\section*{Bias parity and collinear-current formula for tunnel-junction torques}

\subsection*{Statement}

Two ferromagnetic electrodes, left ($L$) and right ($R$), are joined by a weak spin-independent link. The unit vectors $\mathbf m_L$ and $\mathbf m_R$ point along the majority electron spins, with angle $\theta$ between them, $0<\theta<\pi$. The torque $\mathbf T$ is the spin angular momentum delivered per unit time to the local moments of the right electrode. It is resolved as
\begin{equation}
\mathbf T=T_\parallel\,\frac{\mathbf m_R\times(\mathbf m_R\times\mathbf m_L)}{\sin\theta}
+T_\perp\,\frac{\mathbf m_L\times\mathbf m_R}{\sin\theta}.
\label{resolve}
\end{equation}
The component $T_\parallel$ is damping-like and $T_\perp$ is field-like.

Let $I_s$ be the spin current that flows from left to right in a collinear state, projected on $\mathbf m_R$ and measured in torque units, so that each electron carries $\pm\hbar/2$. In the parallel state (P) $\mathbf m_L=\mathbf m_R$; in the antiparallel state (AP) $\mathbf m_L=-\mathbf m_R$. To leading order in the link, under the premises listed below,
\begin{equation}
T_\parallel(V)=\tfrac12\left[I_s^{AP}(V)-I_s^{P}(V)\right]\sin\theta .
\label{main}
\end{equation}
If the junction is symmetric, then also
\begin{equation}
T_\perp(-V)=T_\perp(V),\qquad
T_\parallel(V)+T_\parallel(-V)=I_s^{AP}(V)\sin\theta .
\label{parity}
\end{equation}
The field-like torque is even in $V$. The damping-like torque is odd if and only if $I_s^{AP}$ vanishes at that bias.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Each electrode is a semi-infinite chain with one orbital per site, hopping $-t$ with $t>0$, and a site energy $\varepsilon_p$ for majority and $\varepsilon_n$ for minority spin. Electrons do not scatter inelastically or flip their spin at the link.
\item The end sites are coupled by $H_T=w(a^\dagger b+b^\dagger a)$. Here $a$ and $b$ are the two-component spin operators of the left and right end site, and $w$ is real. The spin current is kept to order $w^2$.
\item The electrodes are filled with Fermi functions $f_L$ and $f_R$, whose chemical potentials differ by $u=\mu_L-\mu_R=eV$, with $e>0$. Positive $V$ thus drives electrons from left to right.
\item Exchange between electrons and local moments conserves their total spin. The spin current transverse to $\mathbf m_R$ vanishes deep inside the right electrode.
\item For the parity statements the electrodes are identical. The bias shifts the left bands and $\mu_L$ by $+u/2$ and the right bands and $\mu_R$ by $-u/2$.
\end{enumerate}

By premise 4 the torque is a spin current. In the steady state the transverse spin of the right-hand electrons is constant. The transverse spin that enters through the link is therefore handed on to the local moments:
\begin{equation}
\mathbf T=\mathbf Q-(\mathbf Q\cdot\mathbf m_R)\,\mathbf m_R ,
\label{torque}
\end{equation}
where $\mathbf Q$ is the spin current through the link into the right electrode.

\subsection*{Proof, step 1: the spin current through the link}

The link changes the right-hand spin $\mathbf S_R=(\hbar/2)\sum_j b_j^\dagger\boldsymbol\sigma b_j$ through its end site alone. With $[a^\dagger b,b^\dagger\boldsymbol\sigma b]=a^\dagger\boldsymbol\sigma b$ and $[b^\dagger a,b^\dagger\boldsymbol\sigma b]=-b^\dagger\boldsymbol\sigma a$,
\begin{equation}
\mathbf Q=\frac{i}{\hbar}\langle[H_T,\mathbf S_R]\rangle
=\frac{iw}{2}\langle a^\dagger\boldsymbol\sigma b-b^\dagger\boldsymbol\sigma a\rangle
=-w\,\mathrm{Im}\,\langle a^\dagger\boldsymbol\sigma b\rangle .
\label{Q}
\end{equation}

Expand the end-site operators in the modes of the separate electrodes, $a=\sum_k\phi_kc_k$ and $b=\sum_q\chi_qd_q$, where $\phi_k$ and $\chi_q$ are spinors and the mode energies are $E_k$ and $E_q$. Put $X_{kq}=\langle c_k^\dagger d_q\rangle$, which is zero without the link. Its equation of motion to first order in $w$ is
\begin{equation}
i\hbar\dot X_{kq}=(E_q-E_k)X_{kq}+w\,\chi_q^\dagger\phi_k\left[f_L(E_k)-f_R(E_q)\right].
\end{equation}
The last term follows from $[c_k^\dagger d_q,d_{q'}^\dagger c_{k'}]=\delta_{qq'}c_k^\dagger c_{k'}-\delta_{kk'}d_{q'}^\dagger d_q$ and the occupations of the separate electrodes. Switch the link on as $e^{\eta\tau/\hbar}$, where $\tau$ is time and $\eta>0$. Then $i\hbar\dot X_{kq}=i\eta X_{kq}$, and at $\tau=0$
\begin{equation}
X_{kq}=w\,\chi_q^\dagger\phi_k\,\frac{f_L(E_k)-f_R(E_q)}{E_k-E_q+i\eta}.
\label{X}
\end{equation}
The electrodes are made infinite first, and then $\eta\to0^+$.

Define the end-site spectral matrices $A_L(E)=2\pi\sum_k\phi_k\phi_k^\dagger\delta(E-E_k)$ and, likewise, $A_R$ from $\chi_q$. Since $\langle a^\dagger\boldsymbol\sigma b\rangle=\sum_{kq}\phi_k^\dagger\boldsymbol\sigma\chi_q X_{kq}$,
\begin{equation}
\langle a^\dagger\boldsymbol\sigma b\rangle
=w\iint\frac{dE\,dE'}{4\pi^2}\,
\mathrm{tr}\left[\boldsymbol\sigma A_R(E')A_L(E)\right]
\frac{f_L(E)-f_R(E')}{E-E'+i0}.
\label{double}
\end{equation}

\subsection*{Step 2: the spin trace}

Let $p$ and $n$ be the majority and minority spectral functions at the end site. Each spectral matrix is diagonal along its own axis:
\begin{equation}
A_j=\alpha_j+\beta_j\,\mathbf m_j\cdot\boldsymbol\sigma,\qquad
\alpha_j=\frac{p_j+n_j}{2},\quad \beta_j=\frac{p_j-n_j}{2},\quad j=L,R .
\end{equation}
From $\mathrm{tr}(\sigma_i\sigma_j)=2\delta_{ij}$ and $\mathrm{tr}(\sigma_i\sigma_j\sigma_k)=2i\epsilon_{ijk}$,
\begin{equation}
\mathrm{tr}[\boldsymbol\sigma A_RA_L]=2\left(\alpha_R\beta_L\mathbf m_L+\alpha_L\beta_R\mathbf m_R
+i\beta_R\beta_L\,\mathbf m_R\times\mathbf m_L\right).
\label{trace}
\end{equation}
In \eqref{double} the denominator splits as $1/(x+i0)=\mathcal P(1/x)-i\pi\delta(x)$. The imaginary part pairs the real vectors of \eqref{trace} with the delta function, and the cross product with the principal value. Insertion into \eqref{Q} gives
\begin{equation}
\begin{split}
\mathbf Q={}&\frac{w^2}{2\pi}\int dE\,(f_L-f_R)
\left(\alpha_R\beta_L\mathbf m_L+\alpha_L\beta_R\mathbf m_R\right)\\
&+\frac{w^2}{2\pi^2}\,\mathbf m_L\times\mathbf m_R\;
\mathcal P\!\!\iint dE\,dE'\,\beta_L(E)\beta_R(E')
\frac{f_L(E)-f_R(E')}{E-E'} .
\end{split}
\label{Qfull}
\end{equation}

\subsection*{Step 3: the damping-like torque from collinear currents}

Introduce
\begin{equation}
C_L=\frac{w^2}{2\pi}\int dE\,(f_L-f_R)\,\alpha_R\beta_L,\qquad
C_R=\frac{w^2}{2\pi}\int dE\,(f_L-f_R)\,\alpha_L\beta_R .
\end{equation}
Neither depends on $\theta$. The first line of \eqref{Qfull} is $C_L\mathbf m_L+C_R\mathbf m_R$. Its part transverse to $\mathbf m_R$ is
\begin{equation}
C_L\left[\mathbf m_L-(\mathbf m_L\cdot\mathbf m_R)\mathbf m_R\right]
=-C_L\,\mathbf m_R\times(\mathbf m_R\times\mathbf m_L).
\end{equation}
Comparison with \eqref{resolve} gives $T_\parallel=-C_L\sin\theta$.

In a collinear state the cross product vanishes. Projection on $\mathbf m_R$, with $\mathbf m_L=\pm\mathbf m_R$, yields
\begin{equation}
I_s^{P}=C_R+C_L,\qquad I_s^{AP}=C_R-C_L .
\end{equation}
Their difference is $I_s^{AP}-I_s^{P}=-2C_L$. This eliminates $C_L$ and proves \eqref{main}. The electrodes need not be identical for this part.

\subsection*{Step 4: parity in a symmetric junction}

By premise 5, $p_L(E)=p(E-u/2)$ and $p_R(E)=p(E+u/2)$, where $p$ without an index belongs to the unbiased electrode; the same holds for $n$ and for the Fermi function. Reversing $u$ therefore exchanges the labels $L$ and $R$ on every function of energy.

The field-like torque is the coefficient in the second line of \eqref{Qfull}:
\begin{equation}
T_\perp=\frac{w^2\sin\theta}{2\pi^2}\,\mathcal P\!\!\iint dE\,dE'\,
\beta_L(E)\beta_R(E')\frac{f_L(E)-f_R(E')}{E-E'} .
\label{perp}
\end{equation}
Exchange the labels and then rename $E\leftrightarrow E'$. The product $\beta_L(E)\beta_R(E')$ returns to itself. The numerator and the denominator both change sign, so their ratio is unchanged. Hence $T_\perp(-V)=T_\perp(V)$.

For the collinear currents, substitute $\alpha_j$ and $\beta_j$:
\begin{align}
I_s^{P}&=\frac{w^2}{4\pi}\int dE\,(f_L-f_R)(p_Lp_R-n_Ln_R),\label{IP}\\
I_s^{AP}&=\frac{w^2}{4\pi}\int dE\,(f_L-f_R)(n_Lp_R-p_Ln_R).\label{IAP}
\end{align}
Under exchange of the labels $f_L-f_R$ changes sign. The second bracket is unchanged in \eqref{IP} and changes sign in \eqref{IAP}. So $I_s^{P}$ is odd and $I_s^{AP}$ is even in $V$. Adding \eqref{main} at $V$ and at $-V$ cancels $I_s^{P}$ and leaves the second relation of \eqref{parity}. This completes the proof.

If the junction has many transverse modes and the link conserves the transverse wave vector, each mode obeys these relations with its own site energies and $w$. The relations are linear in the currents and torques, so they hold for the sums as well.

\subsection*{The tight-binding half-metallic junction}

Removing the end site of a semi-infinite chain leaves the same chain. The end-site Green function of one spin therefore satisfies $g=1/(E-\varepsilon-t^2g)$. With $z=(E-\varepsilon)/t$, its retarded solution is
\begin{equation}
tg=\begin{cases}
\tfrac12\left(z-i\sqrt{4-z^2}\right), & |z|<2,\\[2pt]
\tfrac12\left(z-\mathrm{sgn}(z)\sqrt{z^2-4}\right), & |z|>2 .
\end{cases}
\label{g}
\end{equation}
The spectral function is $-2\,\mathrm{Im}\,g$, so that inside the respective band
\begin{equation}
p(E)=\frac{\sqrt{4t^2-(E-\varepsilon_p)^2}}{t^2},\qquad
n(E)=\frac{\sqrt{4t^2-(E-\varepsilon_n)^2}}{t^2},
\label{pn}
\end{equation}
and both are zero outside their bands.

Set the unbiased Fermi energy to zero and the temperature to zero. Let $|\varepsilon_p|<2t$, so that the Fermi level lies in the majority band, and let $\varepsilon_n-\varepsilon_p>4t$, so that the two bands do not overlap. The minority band then begins at
\begin{equation}
\delta=\varepsilon_n-2t>0 .
\end{equation}
At every energy inside a band one spin component propagates in the right electrode and the other decays exponentially. A transverse spin current is bilinear in the two components and decays with them, as premise 4 requires.

\textbf{Threshold.} Take $u>0$. The integrals \eqref{IP} and \eqref{IAP} run over $-u/2<E<u/2$. There $n_L(E)=n(E-u/2)=0$, because its argument is negative. The function $n_R(E)=n(E+u/2)$ has an argument below $u$, so it vanishes throughout the window if $u\le\delta$. Hence
\begin{equation}
I_s^{AP}=0,\qquad T_\parallel=-\tfrac12I_s^{P}\sin\theta\qquad(|eV|\le\delta),
\end{equation}
where evenness of $I_s^{AP}$ covers negative bias. The damping-like torque is odd in this range.

For $\delta<u<\delta+4t$ the product $p_Ln_R$ is positive just below $E=u/2$, where the two arguments approach $0$ and $u$ from below and lie inside their bands. Then
\begin{equation}
I_s^{AP}=-\frac{w^2}{4\pi}\int_{-u/2}^{u/2}dE\,p\!\left(E-\tfrac u2\right)n\!\left(E+\tfrac u2\right)<0 ,
\label{APhm}
\end{equation}
and the damping-like torque is no longer odd.

\textbf{Field-like torque.} The spectral representation of the Green function gives $\mathrm{Re}\,g(E)=\mathcal P\!\int dE'\,[-2\,\mathrm{Im}\,g(E')]/[2\pi(E-E')]$. With $\rho=\tfrac12\mathrm{Re}(g_p-g_n)$, where $g_p$ and $g_n$ are the majority and minority Green functions, one integration in \eqref{perp} can be done in each term. The occupied states have $\beta=p/2$. Shifting the energy to that of the unbiased electrode gives
\begin{equation}
T_\perp=\frac{w^2\sin\theta}{2\pi}\int_{\varepsilon_p-2t}^{0}dE\,p(E)\left[\rho(E+u)+\rho(E-u)\right],
\label{perphm}
\end{equation}
which is manifestly even in $u$.

\subsection*{Numerical illustration}

Take a model junction with assumed parameters $t=$ 0.25 eV, $w=$ 0.01 eV, $\varepsilon_p=$ −0.2 eV and $\varepsilon_n=$ 0.9 eV, at zero temperature and $\theta=\pi/2$. The minority band begins at $\delta=$ 0.400 eV. Biases of magnitude 0.3 V and 0.6 V lie below and above the threshold $\delta/e$. Equations \eqref{IP}, \eqref{APhm} and \eqref{main} give, for a single chain:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity (meV) & $|V|=$ 0.3 V & $|V|=$ 0.6 V\\
\hline
$I_s^{P}(+|V|)$ & 0.0995 & 0.0819\\
$I_s^{AP}(\pm|V|)$ & 0 & −0.0550\\
$T_\parallel(+|V|)$ & −0.0498 & −0.0684\\
$T_\parallel(-|V|)$ & 0.0498 & 0.0135\\
\hline
\end{tabular}
\end{center}

Below the threshold the two damping-like torques are equal and opposite. Above it they still have opposite signs, but the magnitude at negative bias is 0.197 times that at positive bias. Their sum equals $I_s^{AP}$, as \eqref{parity} requires. At the larger bias \eqref{perphm} gives the field-like torque $T_\perp=$ 0.120 meV for both signs of $V$.

The plot below shows $-T_\parallel(+|V|)$ and $T_\parallel(-|V|)$ against the bias magnitude for the same single chain, with $t=$ 0.25 eV, $w=$ 0.01 eV, $\varepsilon_p=$ −0.2 eV, $\varepsilon_n=$ 0.9 eV and $\theta=\pi/2$ held fixed. The two curves coincide up to the threshold $\delta/e=$ 0.400 V, where the damping-like torque is odd. Beyond it they separate, and the vertical distance between them is $|I_s^{AP}|$.

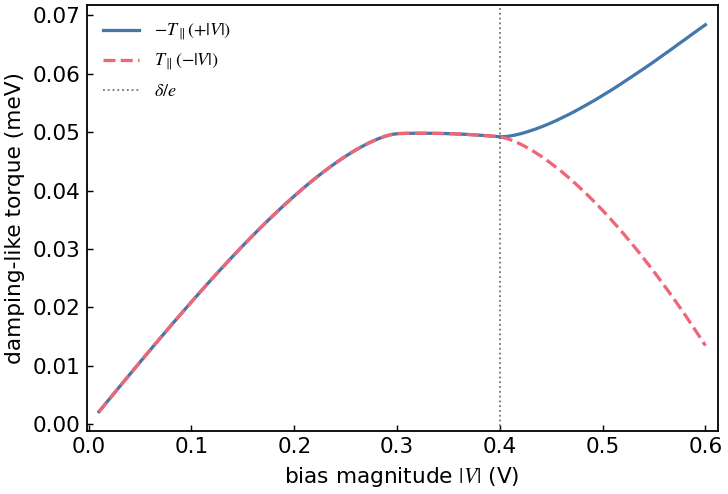

